TERMINAL RESISTANCE OF A DISK PLATED THROUGH A RESISTIVE SEED

The model

A wafer is plated through a thin conducting layer, the seed, which is connected to the power supply at its rim. The plating current crosses the interface from the electrolyte into the seed and then runs along the seed to the contact. The resistance of this distributed path follows from five premises.

(P1) The seed is a disk of radius R, thickness t and uniform resistivity ρ_m. It is treated as an ohmic sheet with no variation of potential across its thickness. Its sheet resistance is R_s = ρ_m/t, measured in ohms.

(P2) A contact without resistance holds the whole rim at one potential. The back of the seed is insulated, there is no contact at the centre, and all quantities depend on the distance r from the centre and not on the angle.

(P3) The electrolyte has a uniform potential φ_e. Its zero is chosen so that no current crosses the interface where the seed potential φ(r) equals φ_e.

(P4) The interface is linear. With the driving voltage η(r) = φ_e − φ(r), the current density entering the seed is j = η/ρ. The constant ρ is the interfacial area resistance, measured in Ω·cm², and is distinct from ρ_m.

(P5) The current is steady, and R_s and ρ are held fixed, so the results describe the seed before any deposit has changed it.

Currents are conventional currents, and η and j are counted positive for deposition. J(r) is the total current in the seed that crosses the circle of radius r outward. The terminal current is J_w = J(R), the terminal voltage is V = η(R) > 0, and the effective terminal resistance is defined as

R_w = V/J_w.

A prime denotes the derivative of a function with respect to its argument.

Problem 1. The balance on a ring

Find the differential equation for η(r) and its conditions at the centre and at the rim.

Stop and predict: the current in the seed runs outward. Does η then rise or fall toward the rim?

Solution. The ring between r and r + dr is a conductor of length dr and width 2πr, so its radial resistance is R_s dr/(2πr). An outward current J lowers φ across the ring by J R_s dr/(2πr). Since φ_e is constant, η rises by the same amount:

η′ = R_s J/(2πr).   (1)

The driving voltage therefore rises toward the rim. The same ring has the area 2πr dr and collects the current j·2πr dr from the electrolyte. In a steady state this current adds to J:

J′ = 2πr η/ρ.   (2)

Solve (1) for J and insert it in (2):

(1/r)(r η′)′ = (R_s/ρ) η.   (3)

No current is fed in at the centre, so J(0) = 0. At the rim, η(R) = V.

Problem 2. The voltage profile

Reduce (3) to an equation without parameters and solve it.

Stop and predict: R_s is measured in Ω and ρ in Ω·cm². What length can you build from them, and does it grow or shrink when the seed is made thinner?

Solution. The ratio ρ/R_s is an area. Define the spreading length λ and the reduced radius ξ by

λ = √(ρ/R_s),   ξ = R/λ = R √(R_s/ρ).   (4)

At fixed resistivity a thinner seed has a larger R_s, hence a shorter λ and a larger ξ. In the variable x = r/λ, equation (3) becomes

d²η/dx² + (1/x) dη/dx − η = 0.

This is the modified Bessel equation of order zero, with the general solution η = A I₀(x) + B K₀(x). The function I₀ and its companion I₁ have power series with positive coefficients,

I₀(x) = 1 + x²/4 + x⁴/64 + …,
I₁(x) = (x/2)(1 + x²/8 + x⁴/192 + …),   (5)

and they obey

I₀′ = I₁,   (x I₁)′ = x I₀.   (6)

The second solution behaves as K₀ ≈ −ln x near x = 0, with x K₀′ → −1.

Stop and predict: which of the two conditions from Problem 1 fixes B?

By (1), J = (2π/R_s) x dη/dx. As x → 0, the I₀ term contributes nothing to J, while the K₀ term contributes −2πB/R_s. The condition J(0) = 0 thus requires B = 0. The rim condition gives A = V/I₀(ξ), and

η(r) = V I₀(r/λ)/I₀(ξ).   (7)

Because the series of I₀ has positive coefficients, η is positive everywhere and increases from the centre to the rim.

Problem 3. The terminal resistance

Find J(r) and from it R_w. Check the terminal current by adding up the current that enters through the face of the disk.

Stop and predict: will R_w depend on V?

Solution. Insert (7) in (1) and use I₀′ = I₁:

J(r) = (2πV/R_s) (r/λ) I₁(r/λ)/I₀(ξ).   (8)

At the rim r/λ = ξ, so

J_w = 2πV ξ I₁(ξ)/[R_s I₀(ξ)].

For the check, integrate j = η/ρ over the disk. The second relation in (6) shows that the integral of x I₀(x) from 0 to ξ is ξ I₁(ξ), and therefore

∫ j·2πr dr = 2πV λ² ξ I₁(ξ)/[ρ I₀(ξ)].

Here and below, integrals over r run from 0 to R. Since λ²/ρ = 1/R_s, the two currents agree.

The current is proportional to V, so V cancels from the ratio V/J_w. With R_s = ρξ²/R², the result under (P1) to (P5) is

R_w = R_s I₀(ξ)/[2πξ I₁(ξ)] = ρ ξ I₀(ξ)/[2πR² I₁(ξ)].   (9)

To separate size from shape, define R_i as the resistance of the whole interface under a uniform driving voltage, and F as the factor that multiplies it:

R_w = R_i F(ξ),   R_i = ρ/(πR²),   F(ξ) = ξ I₀(ξ)/[2 I₁(ξ)].   (10)

In this notation R_s = π R_i ξ².

Problem 4. What the resistance says about uniformity

Express the rim current density in terms of the area mean ⟨j⟩ = J_w/(πR²). Then find the ratio of the current densities at the centre and the rim, and the fraction of the current that enters inside a radius r.

Stop and predict: a disk has a terminal resistance of twice R_i. How does the current density at its rim compare with the mean?

Solution. At the rim the driving voltage is V, so j(R) = V/ρ = R_w J_w/ρ. Dividing by ⟨j⟩ gives

j(R)/⟨j⟩ = R_w πR²/ρ = F(ξ).   (11)

The factor by which the seed raises the resistance is thus the factor by which the rim current density exceeds the mean. For the disk in the question, the rim carries twice the mean current density. Since j increases outward, its rim value lies above its mean, and F > 1 for every ξ > 0.

The other two ratios follow from (7) and (8):

j(0)/j(R) = 1/I₀(ξ),   J(r)/J_w = r I₁(r/λ)/[R I₁(ξ)].   (12)

If the current efficiency and the density of the deposit are uniform, Faraday's law makes the local growth rate proportional to j. Under this added premise F is also the ratio of the growth rate at the rim to the mean growth rate.

Problem 5. The well-conducting seed

Expand R_w for small ξ. Then obtain the first correction to R_i again from (1), without Bessel functions.

Stop and predict: the first correction is proportional to R_s. Can it depend on the radius of the disk?

Solution. Inserting the series (5) in (10) gives

F = (1 + ξ²/4 + ξ⁴/64 + …)/(1 + ξ²/8 + ξ⁴/192 + …).

Write F = 1 + aξ² + bξ⁴ + … and multiply by the denominator. The terms in ξ² give a + 1/8 = 1/4, so a = 1/8. The terms in ξ⁴ give b + a/8 + 1/192 = 1/64, so b = −1/192. Hence

F = 1 + ξ²/8 − ξ⁴/192 + O(ξ⁶).   (13)

Multiply by R_i and use R_i ξ² = R_s/π:

R_w = ρ/(πR²) + R_s/(8π) − R_s ξ²/(192π) + ….   (14)

For small ξ the disk therefore acts as the interface resistance in series with R_s/(8π). This series term does not contain the radius.

For the second route, take the current density to be uniform, which is its form at lowest order in ξ. Then J = J_w r²/R², and integrating (1) from r to R gives the voltage drop along the seed:

V − η(r) = [R_s J_w/(4π)] (1 − r²/R²).

Stop and predict: the drop from the centre to the rim is R_s J_w/(4π), but (14) contains R_s/(8π). Where does the factor 1/2 come from?

Averaging j = η/ρ over the disk gives ⟨η⟩ = R_i J_w. The terminal voltage is this mean driving voltage plus the area mean of the drop, V = ⟨η⟩ + ⟨V − η⟩. The area mean of 1 − r²/R² is 1/2, so

V = R_i J_w + R_s J_w/(8π)

to first order in R_s, in agreement with (14). The factor 1/2 arises because the current enters over the whole face, and what enters near the rim crosses less of the seed.

Problem 6. The poorly conducting seed

Find R_w for large ξ, and find where on the disk the current enters.

Stop and predict: R_i falls as 1/R². With R_s and ρ fixed, how will R_w fall once R is much larger than λ?

Solution. For large positive x the modified Bessel functions have the asymptotic expansions

I₀(x) = [eˣ/√(2πx)] [1 + 1/(8x) + O(1/x²)],
I₁(x) = [eˣ/√(2πx)] [1 − 3/(8x) + O(1/x²)].

The common prefactor cancels in the ratio, which leaves I₀/I₁ = 1 + 1/(2x) + O(1/x²). Then (10) gives

F = ξ/2 + 1/4 + O(1/ξ).   (15)

Multiplying by R_i, we find

R_w = R_∞ + ρ/(4πR²) + O(R_i/ξ),   R_∞ = R_i ξ/2 = √(R_s ρ)/(2πR).   (16)

The ratio R_w/R_∞ tends to 1 as ξ grows. The resistance falls as 1/R, inversely with the circumference.

Stop and predict: what part of the disk has an area proportional to the circumference?

Let y = R − r be the distance from the rim. For large ξ at fixed y/λ, the expansion of I₀ turns (7) into

η → V exp(−y/λ).

The current thus enters in a band along the rim, and its density decays over the length λ. The integral of exp(−y/λ) over positive y is λ, so the effective collecting area is 2πRλ. An interface of that area has the resistance ρ/(2πRλ), and inserting λ = √(ρ/R_s) turns this into R_∞.

Problem 7. Upper bounds from the dissipated power

Show that, among all ways of distributing a given terminal current, the solution of (1) and (2) dissipates the least power. Use this to bound R_w from above at any ξ.

Stop and predict: if the sum R_i + R_s/(8π) is used at a ξ that is not small, will it come out too high or too low?

Solution. Let T(r) be a trial current with T(0) = 0 and T(R) = J_w. In a ring, the current T flows through the radial resistance R_s dr/(2πr), and the current T′dr crosses the interface resistance ρ/(2πr dr). The total power, which we require to be finite, is

P[T] = ∫ [R_s T² + ρ (T′)²] dr/(2πr).   (17)

For the true current J, equations (1) and (2) state that R_s J/(2πr) = η′ and ρJ′/(2πr) = η. The integrand becomes a derivative:

P[J] = ∫ (η′J + ηJ′) dr = V J_w = R_w J_w².

Now write T = J + δ, where δ vanishes at both ends. Expanding the squares in (17) gives

P[T] = P[J] + 2∫ (η′δ + ηδ′) dr + P[δ].

The middle integrand is the derivative of ηδ, so its integral is zero. The last term cannot be negative. Every trial current therefore gives R_w ≤ P[T]/J_w².

Take T = J_w (r/R)ⁿ with n > 1. The seed term of (17) is R_s J_w²/(4πn), and the interface term is ρ J_w² n²/[4πR²(n − 1)]. Dividing their sum by R_i J_w² gives

F ≤ ξ²/(4n) + n²/[4(n − 1)].   (18)

Stop and predict: which n describes uniform plating? How should n grow with ξ to reproduce the band of Problem 6?

Uniform plating is n = 2. Near the rim (r/R)ⁿ ≈ exp(−ny/R), which has the decay length λ when n = ξ. The choice n = ξ + 1 has the same leading behaviour and keeps n > 1 for every ξ > 0. These two choices in (18) give

F ≤ 1 + ξ²/8,
F ≤ U(ξ) = ξ/2 + 1/4 + 1/(4ξ) + 1/[4(ξ + 1)].   (19)

The first bound says that R_i + R_s/(8π) is never below R_w. The second reproduces both leading terms of (15).

Problem 8. The division of the power

Find the share s of the power that is dissipated at the interface. Deduce a lower bound on R_w, and find how R_w responds to changes in R_s and ρ.

Stop and predict: as ξ becomes very large, does the share of the seed tend to 1?

Solution. The second relation in (6) can be written I₁′ = I₀ − I₁/x. With I₀′ = I₁, it shows that the derivative of (x²/2)(I₀² − I₁²) is x I₀². The power at the interface is therefore

∫ (η²/ρ) 2πr dr = (V²/R_i) [1 − I₁²(ξ)/I₀²(ξ)].

Divide by the total power V²/R_w, and use I₁/I₀ = ξ/(2F) from (10):

s = F (1 − I₁²/I₀²) = F − ξ²/(4F).   (20)

For small ξ, F → 1 and s → 1. For large ξ, the expansions in Problem 6 give 1 − I₁²/I₀² = 1/ξ + O(1/ξ²), while F = ξ/2 + O(1), so s → 1/2. The seed then takes half of the power, and the interface takes the other half.

The interface power is the integral of a positive quantity, so s > 0, and (20) then requires F > ξ/2. Together with F > 1 from Problem 4 and the first bound in (19), this gives, for every ξ > 0,

max(R_i, R_∞) < R_w ≤ R_i + R_s/(8π).   (21)

The small-ξ form is thus an upper bound, and the large-ξ form R_∞ is a lower bound. The table sets F beside its bounds.

ξ      F(ξ)      ξ/2      U(ξ)      1 + ξ²/8
1      1.120     1/2      1.125     1.125
2      1.433     1        1.458     1.500
4      2.316     2        2.362     3.000
8      4.277     4        4.309     9.000

Stop and predict: can two different values of ξ give the same F?

Differentiate F in (10), using the two derivative relations above:

ξ F′ = 2F + ξ²/2 − 2F² = 2F(1 − s).   (22)

The seed dissipates a positive power, so s < 1 and F′ > 0. Hence F rises strictly from 1 to infinity, and each value above 1 belongs to a single ξ.

Over what range of ξ does each bound serve as an estimate of R_w? The plot of F = R_w/R_i and its bounds on logarithmic axes shows that 1 + ξ²/8 follows F closely up to about ξ = 2 and then rises far above it, while U(ξ) stays close from about ξ = 1 onward. The lower bounds 1 and ξ/2, which stand for R_i and R_∞, are approached at opposite ends and cross at ξ = 2, where F = 1.43 and neither is accurate.

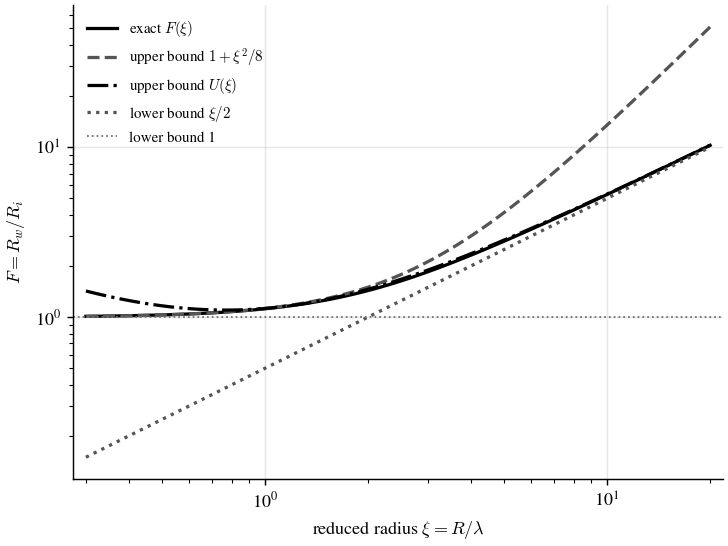

Equation (22) states that d ln F/d ln ξ = 2(1 − s). Since ξ is proportional to √(R_s/ρ) and R_i is proportional to ρ, it follows that at fixed R

∂ ln R_w/∂ ln R_s = 1 − s,   ∂ ln R_w/∂ ln ρ = s.   (23)

The relative sensitivity of R_w to each resistance equals the share of the power dissipated in it.

Problem 9. A 300 mm wafer with a ruthenium liner

A wafer of diameter 300 mm is plated directly on a ruthenium liner 3 nm thick, with ρ = 5 Ω·cm². Treat the liner as the seed of (P1) to (P5), contacted at the wafer's edge, and give it an assumed resistivity ρ_m = 3 × 10⁻⁷ Ω·m. The results that depend on this value belong to the model liner and are not measured properties of ruthenium.

(a) Find R_s, λ and ξ.
(b) Find R_w and compare it with the two limiting forms.
(c) Find how R_w changes if the assumed resistivity is doubled or halved.

Stop and predict: work out λ first and compare it with R. Which of (14) and (16) will be closer to R_w?

Solution. (a) The radius is R = 15 cm, and the sheet resistance is R_s = ρ_m/t = 100 Ω. From (4),

λ = 2.24 mm,   ξ = 67.1.

The radius spans many spreading lengths, which points to the large-ξ form (16).

(b) The interface resistance is R_i = ρ/(πR²) = 0.00707 Ω. The ratio of the Bessel functions is I₀(ξ)/I₁(ξ) = 1.0075, so F = 33.79. Equation (9) gives

R_w = 0.2390 Ω.

The large-ξ form gives R_∞ = √(R_s ρ)/(2πR) = 0.2373 Ω, which is 0.75 % below R_w. The second term of (16) adds ρ/(4πR²) = 0.0018 Ω. The lower bound R_∞ and the upper bound R_i U(ξ) enclose the result without any Bessel function:

0.2373 Ω < R_w ≤ 0.2391 Ω.

The small-ξ form gives R_i + R_s/(8π) = 3.99 Ω, which is 16.7 times R_w. By Problem 7, this is the power per squared current that uniform plating would dissipate. The true distribution dissipates less because its current enters near the rim and crosses a shorter stretch of the liner.

(c) Stop and predict: does doubling the resistivity double the terminal resistance?

Equation (20) gives s = 0.504. By (23), R_w then varies locally as R_s to the power 0.496. Evaluating (9) again gives 0.337 Ω for the doubled resistivity and 0.170 Ω for the halved one. The ratios to the original value are 1.41 and 0.709, close to the factors √2 and 1/√2 that follow from R_∞.

Problem 10. The current distribution on this wafer

The model wafer of Problem 9 carries a terminal current of 0.1 A.

(a) Find the terminal voltage and the current densities at the rim and at the centre.
(b) Find the width w of the outer band that collects the fraction 0.9 of the current.
(c) Find the change in R_s, or in ρ, that brings the rim current density down to 1.1 times the mean, and find R_w in each case.

Stop and predict: which number from Problem 9 already gives the ratio of the rim current density to the mean?

Solution. (a) The terminal voltage is V = R_w J_w = 23.9 mV. The mean current density is ⟨j⟩ = 1.41 A/m², and at the rim j(R) = V/ρ = 47.8 A/m². Their ratio is F = 33.8, as (11) requires. By (12), the current density at the centre is 1.5 × 10⁻²⁸ times that at the rim.

(b) The current that enters inside the radius R − w is the fraction 0.1 of the total. Equation (12) gives the condition

(1 − w/R) I₁(ξ − w/λ)/I₁(ξ) = 0.1.

Its root is w = 5.11 mm, or 2.29 spreading lengths. This band covers 6.7 % of the wafer's area.

(c) Stop and predict: lowering R_s and raising ρ both reduce ξ. Do they move R_w in the same direction?

By (11), the target is F = 1.1. Since F rises strictly with ξ, this equation has a single root, ξ = 0.909, and every smaller ξ gives a smaller ratio of rim to mean. Because ξ² = R²R_s/ρ, the ratio R_s/ρ has to fall by a factor of 5440.

With ρ unchanged, the sheet resistance has to fall to 0.0184 Ω. Then R_i stays the same, and (10) gives R_w = 0.00778 Ω.

With the liner unchanged, the area resistance has to rise to 2.72 × 10⁴ Ω·cm². Then R_i grows in proportion, and (10) gives R_w = 42.3 Ω.

The two changes give the same ξ and hence, by (12), the same normalised current distribution. Starting from the 0.239 Ω of the model liner, the first lowers the terminal resistance and the second raises it, as the two positive sensitivities in (23) require.